# Regular-solution liquidus for pure solid silicon

## Statement

A liquid of silicon and tin is in equilibrium with solid silicon at fixed pressure. Let $x$ be the atomic fraction of silicon in the liquid. Suppose that

1. the solid is pure silicon,
2. the liquid has the molar excess Gibbs energy $W\,x(1-x)$, with $W\ge 0$ independent of temperature and composition,
3. liquid and solid silicon have equal molar heat capacities, $\Delta C_p=0$.

Then the liquidus temperature at silicon fraction $0<x\le 1$ is

$$T(x)=\frac{L+W(1-x)^2}{L/T_m-R\ln x}. \tag{1}$$

Here $T_m$ is the melting temperature of pure silicon, $L>0$ its molar enthalpy of melting, and $R$ the gas constant. The melt is homogeneous at this temperature if $W<2RT(x)$.

**The smallest model.** Ten atoms suffice for a melt with 10 atomic percent silicon: nine tin atoms and one silicon atom. The silicon atom sits either in the crystal or in the melt. Every unlike pair in the ten-atom melt costs the energy $w/10$. The two alternatives are equally probable at

$$T_{10}=\frac{L+\tfrac{9}{10}N_A w}{L/T_m+R\ln 10}, \tag{2}$$

where $N_A$ is the Avogadro constant. Equation (1) at $x=1/10$ reads

$$T\!\left(\tfrac1{10}\right)=\frac{L+\tfrac{81}{100}W}{L/T_m+R\ln 10}. \tag{3}$$

The denominators are identical. The numerators are identical when $N_A w=\tfrac{9}{10}W$, and with this coupling the ten-atom model reproduces the liquidus temperature exactly.

## Conventions

Excess quantities are measured from the pure liquids at the same temperature and pressure, after the ideal mixing term has been taken out. All molar quantities refer to one mole of atoms. A positive $W$ means that mixing costs enthalpy. Since $W$ does not depend on temperature, the excess entropy $-\partial(Wx(1-x))/\partial T$ is zero, and $Wx(1-x)$ is also the molar enthalpy of mixing.

In the atomic model, $k_B=R/N_A$ and $\ell=L/N_A$. The symbols $n$ and $m$ count the silicon and tin atoms in the melt, $N=n+m$, and $x=n/N$.

## Numbers for a model melt

The parameters are assumed, round values for a model of the tin-silicon kind: $T_m=$ 1700 K, $L=$ 50 kJ/mol and $W=$ 15 kJ/mol. The temperatures below are those of this model.

At $x=1/10$ the numerator of (1) is 62.15 kJ/mol and the denominator is 48.56 J/(mol K). Their quotient is

$$T\!\left(\tfrac1{10}\right)=1280.0\ \text{K}.$$

With $W=0$ the same formula gives 1029.7 K. The unlike-pair energy thus raises the liquidus of the model by 250.2 K at this composition.

The unlike-pair energy raises the liquidus at other compositions too, as the plot of (1) against $x$ shows for $W=$ 15 kJ/mol and for $W=0$, with $T_m=$ 1700 K and $L=$ 50 kJ/mol held fixed. The curve with the unlike-pair energy lies above the other throughout the plotted range below $x=1$, and the two meet at the melting temperature of pure silicon.

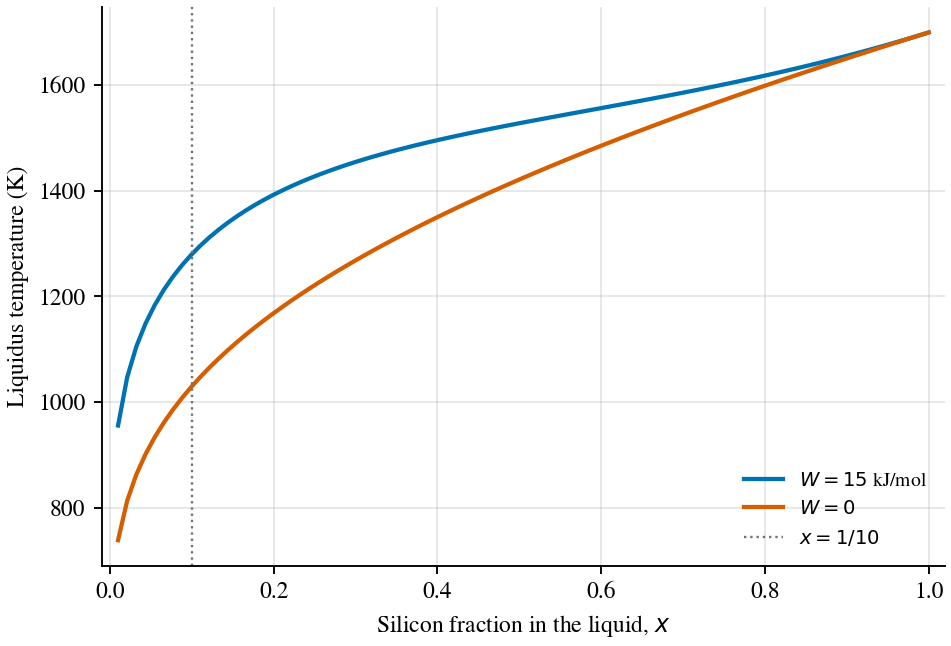

The homogeneity condition holds: $2RT$ is 21.3 kJ/mol, which exceeds $W$.

For the ten-atom model there are two ways to choose $w$.

- **Equal energy of mixing.** The choice $N_A w=W$ means $w=$ 155 meV, or 15.5 meV for each unlike pair. Equation (2) gives $T_{10}=$ 1307.8 K.
- **Equal energy of transfer.** The choice $N_A w=\tfrac9{10}W$ means $w=$ 140 meV. Equation (2) then gives 1280.0 K, the value of (1).

The difference between the two choices is derived below from the finite size of the step that moves one atom.

## Proof for ten atoms

The model has these premises. A melt of $N$ atoms has $N$ cells, each holding one atom. Atoms of one element are interchangeable. Each pair of unlike atoms in the melt contributes $w/N$, whatever the distance between its cells. At the fixed pressure, a silicon atom has the Gibbs energy $f_s$ in the crystal and $f_l$ in pure liquid silicon, and a tin atom has $f_{\mathrm{Sn}}$ in pure liquid tin. For silicon,

$$f_l-f_s=\ell\left(1-\frac{T}{T_m}\right), \tag{4}$$

which is proved in the thermodynamic section below.

**Silicon atom in the crystal.** The melt consists of nine tin atoms on nine cells. This is one arrangement, with the statistical weight

$$Z_c=\exp\left[-\frac{f_s+9f_{\mathrm{Sn}}}{k_BT}\right].$$

**Silicon atom in the melt.** The atom can occupy any of ten cells. In each arrangement it forms nine unlike pairs, so each arrangement has the interaction energy $9\,w/10$. The total weight is

$$Z_m=10\,\exp\left[-\frac{f_l+9f_{\mathrm{Sn}}+\tfrac{9}{10}w}{k_BT}\right].$$

The tin terms cancel in the ratio $r=Z_m/Z_c$:

$$\ln r=\ln 10-\frac{\ell(1-T/T_m)+\tfrac9{10}w}{k_BT}. \tag{5}$$

Equal probability means $r=1$. Setting $\ln r=0$ and multiplying by $k_BT$ gives

$$T\left(\frac{\ell}{T_m}+k_B\ln 10\right)=\ell+\tfrac9{10}w.$$

Division by the bracket and multiplication of numerator and denominator by $N_A$ give (2). $\square$

**Probability at other temperatures.** Write $\sigma=\ell/(k_BT_m)+\ln 10$. Equation (5) becomes $\ln r=\sigma(1-T_{10}/T)$, so the silicon atom is in the melt with probability

$$P(T)=\frac{r}{1+r}=\frac{1}{1+\exp[-\sigma(1-T_{10}/T)]}. \tag{6}$$

This function increases with temperature and equals $1/2$ at $T_{10}$. For the model parameters with $N_A w=W$, $\sigma=$ 5.84. The probability is 0.372 at 1200 K and 0.595 at 1400 K.

## The same model with any number of atoms

Let the crystal be a reservoir of silicon atoms, each with the Gibbs energy $f_s$. The number $m$ of tin atoms in the melt is fixed. A melt with $n$ silicon atoms has $nm$ unlike pairs and $\binom{N}{n}$ arrangements, all with the same interaction energy

$$E(n,m)=\frac{w\,nm}{n+m}. \tag{7}$$

Per atom this is $w\,x(1-x)$, which has the regular-solution form for every $N$.

Define $T_N$ as the temperature at which the melt with $n$ silicon atoms is as probable as the melt with $n-1$ silicon atoms and one more atom in the crystal. For $n\ge1$ and $N\ge2$ the result is

$$T_N=\frac{L+\dfrac{N}{N-1}\,N_A w\,(1-x)^2}{L/T_m-R\ln x},\qquad x=\frac nN. \tag{8}$$

**Proof.** The last silicon atom multiplies the number of arrangements by

$$\binom{N}{n}\bigg/\binom{N-1}{n-1}=\frac Nn=\frac1x. \tag{9}$$

It changes the interaction energy by

$$E(n,m)-E(n-1,m)=wm\,\frac{n(N-1)-(n-1)N}{N(N-1)}=\frac{w\,m^2}{N(N-1)},$$

where the numerator was reduced with $N-n=m$. Because $m=N(1-x)$, this change equals

$$\frac{N}{N-1}\,w(1-x)^2. \tag{10}$$

Equal weights therefore require

$$k_BT\ln\frac1x=\ell\left(1-\frac T{T_m}\right)+\frac{N}{N-1}\,w(1-x)^2.$$

Solving this linear equation for $T$ and passing to molar quantities gives (8). $\square$

For $n=1$ and $N=10$, the factor in (10) is $\tfrac{10}{9}\cdot\tfrac{81}{100}=\tfrac9{10}$, and (8) becomes (2).

## Comparison with the general statement

Equation (8) has the form of (1), with the coefficient

$$W_N=\frac{N}{N-1}\,N_A w$$

in place of $W$. Two consequences follow.

**Exact agreement at finite size.** Fix $N$ and choose $N_A w=(1-1/N)W$. Then $W_N=W$, and (8) equals (1) at every composition $x=1/N,\,2/N,\dots,1$. For $N=10$ this is the coupling $N_A w=\tfrac9{10}W$ of the opening statement.

**Agreement in the limit.** Choose $N_A w=W$ and let $N$ grow at fixed $x$. The factor $N/(N-1)$ tends to 1, so $T_N$ tends to $T(x)$. Since $N/(N-1)-1=1/(N-1)$, the difference at finite size is

$$T_N-T(x)=\frac{1}{N-1}\,\frac{W(1-x)^2}{L/T_m-R\ln x}. \tag{11}$$

For the assumed parameters and $x=1/10$:

| Atoms in the melt, $N$ | $T_N$ in K | $T_N-T(x)$ in K |
|---:|---:|---:|
| 10 | 1307.8 | 27.8 |
| 20 | 1293.1 | 13.2 |
| 100 | 1282.5 | 2.53 |
| 1000 | 1280.2 | 0.250 |

**Origin of the factor.** Equation (1) contains the derivative of the interaction energy with respect to the amount of silicon. The finite model contains the difference over one whole atom. With $\nu$ as a continuous silicon count,

$$\frac{\partial}{\partial\nu}\,\frac{w\nu m}{\nu+m}=w\left(\frac{m}{m+\nu}\right)^2.$$

In the ten-atom model the step runs from $\nu=0$ to $\nu=1$ at $m=9$. Its energy is

$$w\int_0^1\frac{81}{(9+\nu)^2}\,d\nu=81\,w\left(\frac19-\frac1{10}\right)=\frac9{10}\,w.$$

The derivative at the end of the step is $\tfrac{81}{100}w$. It is smaller than the mean over the step because the derivative falls as silicon is added. The arrangement term needs no such correction: by (9), the step multiplies the number of arrangements by $1/x$, with $x$ the composition after the transfer.

## Thermodynamic proof of the general statement

**Melting of pure silicon.** Let $\Delta g(T)$ be the molar Gibbs energy of liquid silicon minus that of solid silicon. The Gibbs–Helmholtz equation at fixed pressure is

$$\frac{d}{dT}\left(\frac{\Delta g}{T}\right)=-\frac{\Delta h}{T^2}.$$

With $\Delta C_p=0$, the enthalpy difference $\Delta h$ keeps the value $L$. Since $\Delta g(T_m)=0$, integration gives

$$\Delta g(T)=T\int_T^{T_m}\frac{L}{t^2}\,dt=L\left(1-\frac T{T_m}\right). \tag{12}$$

Division by $N_A$ gives (4).

**Silicon in the melt.** In this section $n$ and $m$ are amounts in moles. The Gibbs energy of the melt is

$$G=n\,g_{\mathrm{Si}}+m\,g_{\mathrm{Sn}}+RT\left[n\ln\frac{n}{n+m}+m\ln\frac{m}{n+m}\right]+W\frac{nm}{n+m},$$

where $g_{\mathrm{Si}}$ and $g_{\mathrm{Sn}}$ belong to the pure liquids. The derivative of the square bracket with respect to $n$ is

$$\ln\frac{n}{n+m}+1-\frac{n}{n+m}-\frac{m}{n+m}=\ln x.$$

The derivative of the last term of $G$ is $Wm^2/(n+m)^2=W(1-x)^2$. The chemical potential of silicon in the melt is therefore

$$\mu_{\mathrm{Si}}=g_{\mathrm{Si}}+RT\ln x+W(1-x)^2. \tag{13}$$

**Equilibrium.** The pure solid has the chemical potential $g_{\mathrm{Si}}-\Delta g$. Setting it equal to (13) and inserting (12) gives

$$L\left(1-\frac T{T_m}\right)+RT\ln x+W(1-x)^2=0. \tag{14}$$

Collecting the terms in $T$ gives

$$T\left(\frac L{T_m}-R\ln x\right)=L+W(1-x)^2,$$

and division by the bracket gives (1). The bracket is positive because $L>0$ and $\ln x\le0$. $\square$

The numerator of (1) is the enthalpy taken up per mole when solid silicon dissolves in a large amount of melt of composition $x$. The denominator is the corresponding entropy. Equation (1) states that dissolution at equilibrium has zero Gibbs energy, $\Delta H-T\Delta S=0$.

## Homogeneity and slope

The molar Gibbs energy $g$ of the melt has the curvature

$$\frac{\partial^2 g}{\partial x^2}=\frac{RT}{x(1-x)}-2W. \tag{15}$$

Because $x(1-x)\le1/4$, the curvature is at least $4RT-2W$. If $W<2RT$, it is positive at all compositions between 0 and 1. A melt of any composition then has a lower Gibbs energy than two separate melts with the same total content, which proves the homogeneity condition in the statement.

To find the slope of the liquidus, write (1) as $T\,(L/T_m-R\ln x)=L+W(1-x)^2$ and differentiate both sides with respect to $x$:

$$\frac{dT}{dx}\left(\frac L{T_m}-R\ln x\right)-\frac{RT}{x}=-2W(1-x).$$

Hence

$$\frac{dT}{dx}=\frac{RT/x-2W(1-x)}{L/T_m-R\ln x}. \tag{16}$$

For $0<x<1$ the numerator equals $(1-x)$ times the curvature (15). The liquidus temperature thus rises with silicon content where the melt has positive curvature. At $x=1/10$ the tangent of the model liquidus rises by 16.4 K per atomic percent of silicon.

## Obtaining the interaction from one liquidus point

Equation (1) is linear in $W$. For $x<1$ it can be solved as

$$W=\frac{T\,(L/T_m-R\ln x)-L}{(1-x)^2}. \tag{17}$$

**Problem.** A made-up reading places the liquidus at 1250 K for $x=1/10$. Keep the assumed $T_m$ and $L$, and find $W$ and the coupling $w$ of the ten-atom model with the same transfer temperature.

**Solution.** Equation (17) gives $W=$ 13.2 kJ/mol. The ten-atom model matches this point when $N_A w=\tfrac9{10}W=$ 11.9 kJ/mol. This corresponds to $w=$ 123 meV, or 12.3 meV for each of the nine unlike pairs.